# Electric quadrupole hyperfine constant of the one-electron Dirac atom

## Statement

One electron is bound to a point nucleus of charge $Ze$, spin $I$ and spectroscopic quadrupole moment $Q_s$. It occupies a Dirac level of total angular momentum $j$, whose real large and small radial functions $P(r)$ and $Q(r)$ obey $\int_0^\infty(P^2+Q^2)\,dr=1$. Under the premises of the next section, the following results hold in first order in the quadrupole interaction.

**Level shifts.** For $I\ge1$ and $j\ge3/2$, the states of total angular momentum $F=|I-j|,\dots,I+j$ are shifted by

$$W_F=B\,\frac{\tfrac34K(K+1)-I(I+1)\,j(j+1)}{2I(2I-1)\,j(2j-1)},\tag{1}$$

where $K=F(F+1)-I(I+1)-j(j+1)$.

**Quadrupole constant.** The large and the small component have the same angular factor, so that one radial integral determines $B$:

$$B=\frac{e^2Q_s}{4\pi\varepsilon_0}\,\frac{2j-1}{2j+2}\,\langle r^{-3}\rangle,\qquad \langle r^{-3}\rangle=\int_0^\infty\frac{P^2+Q^2}{r^3}\,dr.\tag{2}$$

**Levels with $j=1/2$.** The first-order quadrupole shift vanishes, and $B=0$.

**The $2p_{3/2}$ level.** With $\gamma=\sqrt{4-(Z\alpha)^2}$,

$$\langle r^{-3}\rangle=\frac{Z^3}{24a_0^3}\,\mathcal R,\qquad \mathcal R=\frac{6}{\gamma(\gamma-1)(2\gamma-1)},\tag{3}$$

and, in terms of the Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$,

$$B=\frac{Z^3}{60}\,\frac{Q_s}{a_0^2}\,\mathcal R\,E_h.\tag{4}$$

The relativistic factor $\mathcal R$ exceeds 1 and tends to 1 as $Z\alpha\to0$.

## Premises and conventions

**1. Units.** SI units are used. The electron has charge $-e$ and mass $m_e$, $\alpha$ is the fine-structure constant, and $a_0=\hbar/(m_ec\alpha)$ is the Bohr radius. We write $\zeta=Z\alpha$ and require $0<\zeta<1$. The nuclear spin $\mathbf I$, the electronic angular momenta $\mathbf L$ and $\mathbf J$, and $\mathbf F=\mathbf I+\mathbf J$ are measured in units of $\hbar$. The indices $a,b,c$ run over $x,y,z$.

**2. Nucleus.** The nucleus is infinitely heavy and stays in one multiplet of spin $I$ and definite parity. Its charge density operator $\rho(\mathbf s)$ defines the quadrupole tensor and the moment $Q_s$, which is an area:

$$N_{ab}=\frac1e\int\rho(\mathbf s)\,(3s_as_b-s^2\delta_{ab})\,d^3s,\qquad Q_s=\langle I,I|N_{zz}|I,I\rangle.\tag{5}$$

Here $|I,I\rangle$ is the state of largest spin projection. The point nucleus is defined as a limit. Electronic matrix elements are integrated over $r>r_0$, where the sphere of radius $r_0$ encloses the nuclear charge, and then $r_0\to0$ at fixed $Z$ and $Q_s$.

**3. Electron.** The unperturbed states are the bound eigenstates of the Dirac Hamiltonian with the potential energy $V=-\zeta\hbar c/r$:

$$H_0=\begin{pmatrix}V+m_ec^2&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&V-m_ec^2\end{pmatrix},\qquad \psi_{n\kappa m}=\frac1r\begin{pmatrix}P\,\Omega_{\kappa m}\\ iQ\,\Omega_{-\kappa m}\end{pmatrix}.\tag{6}$$

Of the two radial solutions at the origin, the less singular one is taken. The normalised spinor harmonic $\Omega_{\kappa m}$ couples an orbital angular momentum $l$ and spin $1/2$ to $j$ with projection $m$. The label is $\kappa=-(j+\tfrac12)$ for $l=j-\tfrac12$ and $\kappa=j+\tfrac12$ for $l=j+\tfrac12$. With $\hat{\mathbf r}=\mathbf r/r$, and with a choice of phase that fixes the sign in the second relation,

$$\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa m}=-(\kappa+1)\,\Omega_{\kappa m},\qquad \boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa m}.\tag{7}$$

The energies, rest energy included, are given by the Dirac–Coulomb formula

$$E_{n\kappa}=m_ec^2\left[1+\frac{\zeta^2}{(n-|\kappa|+\gamma)^2}\right]^{-1/2},\qquad \gamma=\sqrt{\kappa^2-\zeta^2}.\tag{8}$$

**4. Perturbation.** The perturbation considered is the quadrupole term of the electrostatic interaction between electron and nucleus. It is treated by first-order degenerate perturbation theory, on the premise that the shifts are small compared with the distance to levels of other $n$ or $j$.

## Proof

### Step 1. The quadrupole operator

The electrostatic energy of an electron at $\mathbf r$ is

$$U=-\frac{e}{4\pi\varepsilon_0}\int\frac{\rho(\mathbf s)}{|\mathbf r-\mathbf s|}\,d^3s.$$

By premise 2 we have $s<r$, so the Legendre expansion converges:

$$\frac1{|\mathbf r-\mathbf s|}=\frac1r+\frac{\mathbf s\cdot\hat{\mathbf r}}{r^2}+\frac{3(\mathbf s\cdot\hat{\mathbf r})^2-s^2}{2r^3}+\dots$$

The first term gives $V$, which is already contained in $H_0$. The second is odd in $\mathbf s$ and has no matrix elements within a nuclear multiplet of definite parity. The third is the quadrupole term. Its nuclear and electronic coordinates are separated by the identity

$$\sum_{ab}(3s_as_b-s^2\delta_{ab})(3\hat r_a\hat r_b-\delta_{ab})=9(\mathbf s\cdot\hat{\mathbf r})^2-3s^2,$$

whose right side is six times $[3(\mathbf s\cdot\hat{\mathbf r})^2-s^2]/2$. With the definition (5), the perturbation is therefore

$$H_Q=-\frac{e^2}{4\pi\varepsilon_0}\,\frac16\sum_{ab}N_{ab}T_{ab},\qquad T_{ab}=\frac{3\hat r_a\hat r_b-\delta_{ab}}{r^3}.\tag{9}$$

Both tensors are symmetric and traceless, so each is an irreducible tensor of rank 2.

According to (8), the levels $\kappa$ and $-\kappa$ of the same $n$ are degenerate where both exist. Their values of $l$ differ by one, so they have opposite parity. Since $T_{ab}$ is even under $\mathbf r\to-\mathbf r$, it does not connect them. It is thus sufficient to diagonalise $H_Q$ among the $(2I+1)(2j+1)$ products of nuclear states with electronic states of one $n$ and one $\kappa$.

### Step 2. One angular factor for both components

An electrostatic energy enters the Dirac equation multiplied by the unit matrix. Hence $T_{ab}$ connects large with large and small with small components, and its matrix elements are integrals over the density

$$\psi_{n\kappa m'}^\dagger\psi_{n\kappa m}=\frac1{r^2}\left[P^2\,\Omega_{\kappa m'}^\dagger\Omega_{\kappa m}+Q^2\,\Omega_{-\kappa m'}^\dagger\Omega_{-\kappa m}\right].$$

The matrix $\boldsymbol\sigma\cdot\hat{\mathbf r}$ is Hermitian and its square is the unit matrix. The second relation in (7) then gives, in every direction $\hat{\mathbf r}$,

$$\Omega_{-\kappa m'}^\dagger\Omega_{-\kappa m}=\Omega_{\kappa m'}^\dagger(\boldsymbol\sigma\cdot\hat{\mathbf r})^2\,\Omega_{\kappa m}=\Omega_{\kappa m'}^\dagger\Omega_{\kappa m}.\tag{10}$$

The two components therefore have the same angular density, although their orbital angular momenta differ. The factor $r^2$ of the volume element cancels the $1/r^2$ of the density, and the matrix element factorises:

$$\langle m'|T_{ab}|m\rangle=\int_{r_0}^\infty\frac{P^2+Q^2}{r^3}\,dr\;\int\Omega_{\kappa m'}^\dagger\Omega_{\kappa m}\,(3\hat r_a\hat r_b-\delta_{ab})\,d^2\hat r.\tag{11}$$

Here $d^2\hat r$ is the element of solid angle. By (10) the angular integral is also unchanged under $\kappa\to-\kappa$, so it is the same for the two values of $l$ that belong to one $j$.

### Step 3. Radial equations and convergence

The limit $r_0\to0$ in (11) depends on the behaviour of $P$ and $Q$ at the origin. The product rule for Pauli matrices gives

$$\boldsymbol\sigma\cdot\mathbf p=-i\hbar\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\left(\frac{\partial}{\partial r}-\frac{\boldsymbol\sigma\cdot\mathbf L}{r}\right).$$

Together with (7), this yields for any radial function $f$

$$\boldsymbol\sigma\cdot\mathbf p\;\frac fr\,\Omega_{\kappa m}=\frac{i\hbar}{r}\left(f'+\frac\kappa r f\right)\Omega_{-\kappa m}.$$

Apply this to both components of (6), and put $k=m_ec/\hbar$ and $\epsilon=E/(m_ec^2)$. The lower and upper rows of $H_0\psi=E\psi$ become

$$P'+\frac\kappa rP=\left[k(1+\epsilon)+\frac\zeta r\right]Q,\qquad Q'-\frac\kappa rQ=\left[k(1-\epsilon)-\frac\zeta r\right]P.\tag{12}$$

Near the origin let $P\simeq p\,r^\nu$ and $Q\simeq q\,r^\nu$. The terms in $r^{\nu-1}$ require

$$(\nu+\kappa)\,p=\zeta q,\qquad (\nu-\kappa)\,q=-\zeta p.\tag{13}$$

A nonzero solution exists if $\nu^2=\kappa^2-\zeta^2$, and premise 3 selects $\nu=+\gamma$. The radial integrand in (11) thus behaves as $r^{2\gamma-3}$, and its integral converges at the origin if and only if $\gamma>1$.

For $j\ge3/2$ we have $|\kappa|\ge2$, and $\zeta<1$ gives $\gamma>\sqrt3$. The limit $r_0\to0$ then exists and equals the integral $\langle r^{-3}\rangle$ of (2).

### Step 4. Vanishing for j = 1/2

For $j=1/2$ we have $|\kappa|=1$ and $\gamma<1$. The radial integral diverges as $r_0\to0$, so the angular integral has to be evaluated first, at finite $r_0$.

The spinor harmonic with $\kappa=-1$ has $l=0$ and is a constant unit spinor divided by $\sqrt{4\pi}$. By (10), both signs of $\kappa$ then give

$$\Omega_{\kappa m'}^\dagger\Omega_{\kappa m}=\frac{\delta_{m'm}}{4\pi}.$$

The average of $\hat r_a\hat r_b$ over the sphere is $\delta_{ab}/3$, so the angular integral in (11) is zero for all $a,b,m,m'$. Every matrix element of $H_Q$ within the level vanishes for each $r_0>0$, and so does its limit. This proves that $s_{1/2}$ and $p_{1/2}$ levels have no first-order quadrupole shift.

For $I=0$ or $I=1/2$ the shift vanishes as well, because the triangle rule forbids matrix elements of a rank-2 tensor within a multiplet with $2I<2$. From here on $I\ge1$ and $j\ge3/2$.

### Step 5. The angular integral

The Wigner–Eckart theorem reduces all the matrix elements (11) to a single one, which we choose as

$$t=\langle m=j|T_{zz}|m=j\rangle.$$

By Step 2 its angular part may be evaluated with the negative value of $\kappa$, for which $l=j-\tfrac12$. The state with $m=j$ is then the product of $Y_{ll}$ and spin up. With $u=\cos\theta$, its density is proportional to $\sin^{2l}\theta=(1-u^2)^l$.

The function $u(1-u^2)^{l+1}$ vanishes at $u=\pm1$, so its derivative integrates to zero:

$$\int_{-1}^1(1-u^2)^{l+1}\,du=2(l+1)\int_{-1}^1u^2(1-u^2)^l\,du.$$

Division by $\int_{-1}^1(1-u^2)^l\,du$ turns this into a relation between averages, $1-\langle u^2\rangle=2(l+1)\langle u^2\rangle$. Hence $\langle u^2\rangle=1/(2l+3)=1/(2j+2)$, and

$$\langle3\cos^2\theta-1\rangle=\frac{3}{2j+2}-1=-\frac{2j-1}{2j+2}.\tag{14}$$

Inserting this in (11) gives

$$t=-\frac{2j-1}{2j+2}\,\langle r^{-3}\rangle.\tag{15}$$

For a $p_{3/2}$ level with $m=3/2$, the large component has the angular density $|Y_{11}|^2$. The small component has $l=2$, and its Clebsch–Gordan weights give

$$\tfrac15|Y_{21}|^2+\tfrac45|Y_{22}|^2=\frac{3}{8\pi}\sin^2\theta\,(\cos^2\theta+\sin^2\theta)=|Y_{11}|^2,$$

in agreement with (10). For each of the two components the average (14) is $-2/5$.

### Step 6. Dependence on F

From the nuclear spin form the symmetric traceless tensor

$$D_{ab}(\mathbf I)=\tfrac32(I_aI_b+I_bI_a)-\delta_{ab}\,\mathbf I^2,$$

and define $D_{ab}(\mathbf J)$ in the same way. By the Wigner–Eckart theorem, $N_{ab}$ is proportional to $D_{ab}(\mathbf I)$ within the nuclear multiplet, and $T_{ab}$ is proportional to $D_{ab}(\mathbf J)$ within the electronic level. In the state of largest projection, $D_{zz}(\mathbf I)$ has the value $3I^2-I(I+1)=I(2I-1)$, and $D_{zz}(\mathbf J)$ has the value $j(2j-1)$. This fixes both constants:

$$N_{ab}=\frac{Q_s}{I(2I-1)}\,D_{ab}(\mathbf I),\qquad T_{ab}=\frac{t}{j(2j-1)}\,D_{ab}(\mathbf J).\tag{16}$$

Define $B=-e^2Q_st/(4\pi\varepsilon_0)$. By (15) this is the constant of (2), and within the level the operator (9) becomes

$$H_Q=\frac{B}{6I(2I-1)\,j(2j-1)}\sum_{ab}D_{ab}(\mathbf I)\,D_{ab}(\mathbf J).\tag{17}$$

The components of $\mathbf I$ commute with those of $\mathbf J$. When the product is multiplied out, the three terms that contain $\delta_{ab}$ contribute $(-3-3+3)\,\mathbf I^2\mathbf J^2$. Renaming indices in the remaining term gives

$$\sum_{ab}D_{ab}(\mathbf I)D_{ab}(\mathbf J)=\tfrac92\sum_{ab}\left(I_aI_bJ_aJ_b+I_aI_bJ_bJ_a\right)-3\,\mathbf I^2\mathbf J^2.$$

The first sum on the right is $(\mathbf I\cdot\mathbf J)^2$. In the second, use $J_bJ_a=J_aJ_b-i\sum_c\varepsilon_{abc}J_c$, with the Levi-Civita symbol $\varepsilon_{abc}$, and $\sum_{ab}\varepsilon_{abc}I_aI_b=iI_c$. That sum is then $(\mathbf I\cdot\mathbf J)^2+\mathbf I\cdot\mathbf J$, so

$$\sum_{ab}D_{ab}(\mathbf I)D_{ab}(\mathbf J)=9(\mathbf I\cdot\mathbf J)^2+\tfrac92\,\mathbf I\cdot\mathbf J-3\,\mathbf I^2\mathbf J^2.\tag{18}$$

Since $2\,\mathbf I\cdot\mathbf J=\mathbf F^2-\mathbf I^2-\mathbf J^2$, this operator is diagonal in the coupled states of definite $F$, where $\mathbf I\cdot\mathbf J=K/2$. Its eigenvalue is

$$3\left[\tfrac34K(K+1)-I(I+1)\,j(j+1)\right].$$

Substitution in (17) proves (1), with $B$ given by (2).

### Step 7. The radial integral for 2p₃/₂

For negative $\kappa$, try a solution of (12) in which both components have the same nodeless shape:

$$P=C\,r^\gamma e^{-\lambda r},\qquad Q=\eta P,$$

with constants $C$, $\lambda$ and $\eta$. After division by $P$, each equation consists of a term in $1/r$ and a constant term. The terms in $1/r$ reproduce (13) with $\nu=\gamma$ and $q/p=\eta$, so

$$\eta=-\frac{|\kappa|-\gamma}{\zeta}=-\frac{\zeta}{|\kappa|+\gamma},\qquad \eta^2=\frac{|\kappa|-\gamma}{|\kappa|+\gamma}.$$

The constant terms require

$$-\lambda=k(1+\epsilon)\,\eta,\qquad -\lambda\eta=k(1-\epsilon).$$

Eliminating $\lambda$ gives $\eta^2=(1-\epsilon)/(1+\epsilon)$. Comparison of the two expressions for $\eta^2$ fixes $\epsilon$, and the first condition then fixes $\lambda$:

$$\epsilon=\frac{\gamma}{|\kappa|},\qquad \lambda=\frac{k\zeta}{|\kappa|}=\frac{Z}{|\kappa|\,a_0}.\tag{19}$$

All four conditions are met, and $\lambda>0$ makes the solution normalisable. Because $\gamma^2+\zeta^2=\kappa^2$, its energy is that of (8) with $n=|\kappa|$. It is therefore the level with $\kappa=-n$ and $j=n-\tfrac12$.

Euler's integral, $\int_0^\infty r^\mu e^{-2\lambda r}dr=\Gamma(\mu+1)/(2\lambda)^{\mu+1}$ for $\mu>-1$, gives the normalised density

$$P^2+Q^2=\frac{(2\lambda)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2\lambda r}.\tag{20}$$

For $n\ge2$ the same integral applies with $\mu=2\gamma-3$. Using $\Gamma(2\gamma+1)=2\gamma(2\gamma-1)(2\gamma-2)\,\Gamma(2\gamma-2)$, we obtain

$$\langle r^{-3}\rangle=(2\lambda)^3\,\frac{\Gamma(2\gamma-2)}{\Gamma(2\gamma+1)}=\frac{2Z^3}{n^3a_0^3\,\gamma(\gamma-1)(2\gamma-1)}.\tag{21}$$

The $2p_{3/2}$ level has $n=2$ and $\kappa=-2$, so $\gamma=\sqrt{4-\zeta^2}$. The numerical factor in (21) is $2/n^3=6/24$, which proves (3). For $j=3/2$ the angular factor in (2) is $2/5$, and $\tfrac25\cdot\tfrac1{24}=\tfrac1{60}$ proves (4).

### Step 8. The relativistic factor

Write $\gamma=2-\delta$ for the $2p_{3/2}$ level. Then

$$\mathcal R=\frac{1}{(1-\delta/2)(1-\delta)(1-2\delta/3)}.$$

For $0<\zeta<1$, the quantity $\delta$ increases with $\zeta$ and lies between $0$ and $2-\sqrt3$. Each bracket is then positive, smaller than 1 and decreasing, so $\mathcal R$ exceeds 1 and increases with $Z$. With $\delta=\zeta^2/4+O(\zeta^4)$ and $\tfrac12+1+\tfrac23=\tfrac{13}6$,

$$\mathcal R=1+\tfrac{13}{24}\,(Z\alpha)^2+O\big((Z\alpha)^4\big).\tag{22}$$

In the nonrelativistic limit, $\zeta\to0$ at fixed $Z/a_0$, we have $\eta\to0$ and $\mathcal R\to1$. The density (20) becomes the Schrödinger $2p$ density, proportional to $r^4e^{-Zr/a_0}$, and $\langle r^{-3}\rangle$ becomes $Z^3/(24a_0^3)$. This completes the proof of the statement.

## Consequences

**Origin of the enhancement.** By (19), the decay constant $\lambda$ of the $2p_{3/2}$ level equals its nonrelativistic value, and $\eta$ has dropped out of the normalised density (20). The factor $\mathcal R$ thus comes from the lowering of the power of $r$ from $4$ to $2\gamma$, which moves probability toward the nucleus.

**Share of the small component.** The ratio $Q/P$ is constant in this level. The small component therefore carries the same fraction of $\langle r^{-3}\rangle$ as of the norm:

$$w=\frac{\eta^2}{1+\eta^2}=\frac{2-\gamma}{4}.\tag{23}$$

**Largest F.** For $F=I+j$ we have $K=2Ij$. The numerator of (1) becomes $\tfrac12I(2I-1)\,j(2j-1)$, so $W_{I+j}=B/4$.

**Centre of gravity.** The trace of $I_aI_b$ over a multiplet is $\tfrac13\delta_{ab}I(I+1)(2I+1)$, so every $D_{ab}(\mathbf I)$ has zero trace over the nuclear states. By (17) the trace of $H_Q$ over the level vanishes too:

$$\sum_F(2F+1)\,W_F=0.\tag{24}$$

## Numerical illustration: the 2p₃/₂ level of ²⁰⁹Bi⁸²⁺

The ion is modelled by one electron and a point nucleus with $Z$ = 83. The nucleus is given an assumed spin $I$ = 4.5 and an assumed, round quadrupole moment $Q_s$ = −5.0 × 10⁻²⁹ m². The constant $B$ and the shifts below are those of this model.

The electronic quantities depend on neither of the assumed parameters. The coupling is $Z\alpha$ = 0.6057, which gives $\gamma$ = 1.9061 and, by (3), $\mathcal R$ = 1.235. The first two terms of (22) give 1.199. The nonrelativistic radial integral is 2.38 × 10⁴ $a_0^{-3}$, and the Dirac integral is $\langle r^{-3}\rangle$ = 2.94 × 10⁴ $a_0^{-3}$. By (23) the small component carries 2.35 per cent of it.

The plot below shows $\mathcal R$ as a function of $Z$ over the range $Z\alpha<1$, from the exact result (3) and from the first two terms of (22). Both curves rise from the nonrelativistic value 1 and agree for light nuclei, but the expansion falls increasingly short for heavy ones. At bismuth it is too low by 3.0 per cent, and as $Z\alpha\to1$ it reaches only 1.54, while the exact factor tends to 1.92.

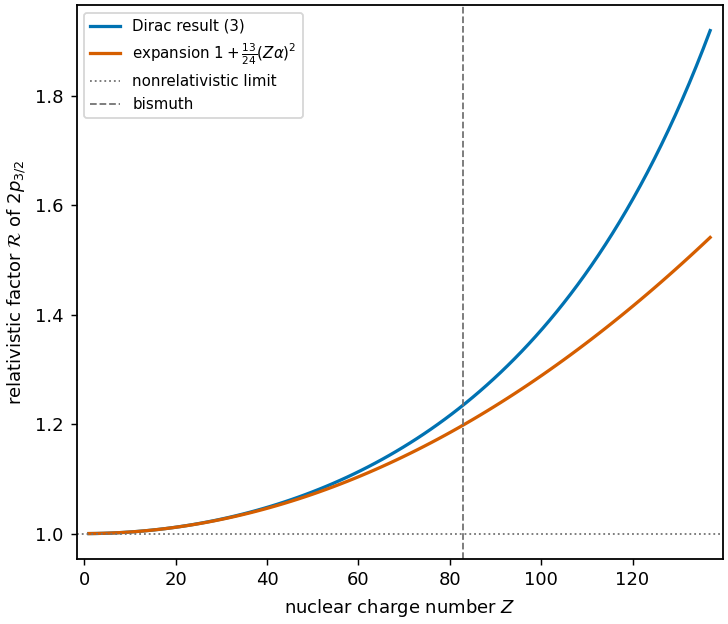

Equation (4) then gives $B$ = −5.72 meV, or $B/h$ = −1.38 THz. With $\mathcal R$ replaced by 1, the same moment gives −4.63 meV, so relativity increases the magnitude of $B$ by 23.5 per cent.

Coupling $I=9/2$ to $j=3/2$ yields four values of $F$, with the following shifts from (1).

| $F$ | $2F+1$ | $K$ | $W_F/B$ | $W_F$ (meV) |
|---|---|---|---|---|
| 3 | 7 | -16.5 | $11/24$ | −2.62 |
| 4 | 9 | -8.5 | $-5/24$ | 1.19 |
| 5 | 11 | 1.5 | $-5/12$ | 2.38 |
| 6 | 13 | 13.5 | $1/4$ | −1.43 |

The shifts weighted with $2F+1$ add up to zero, as (24) requires, and the state $F=6$ is shifted by $B/4$. Since the assumed $Q_s$ is negative, the quadrupole interaction lowers the states $F=3$ and $F=6$ and raises the states $F=4$ and $F=5$.

By (8), the nearest other levels are $2s_{1/2}$ and $2p_{1/2}$, which lie 2.81 keV below $2p_{3/2}$. The shift of largest magnitude, that of $F=3$, is a fraction 9.3 × 10⁻⁷ of this distance, so the model satisfies premise 4.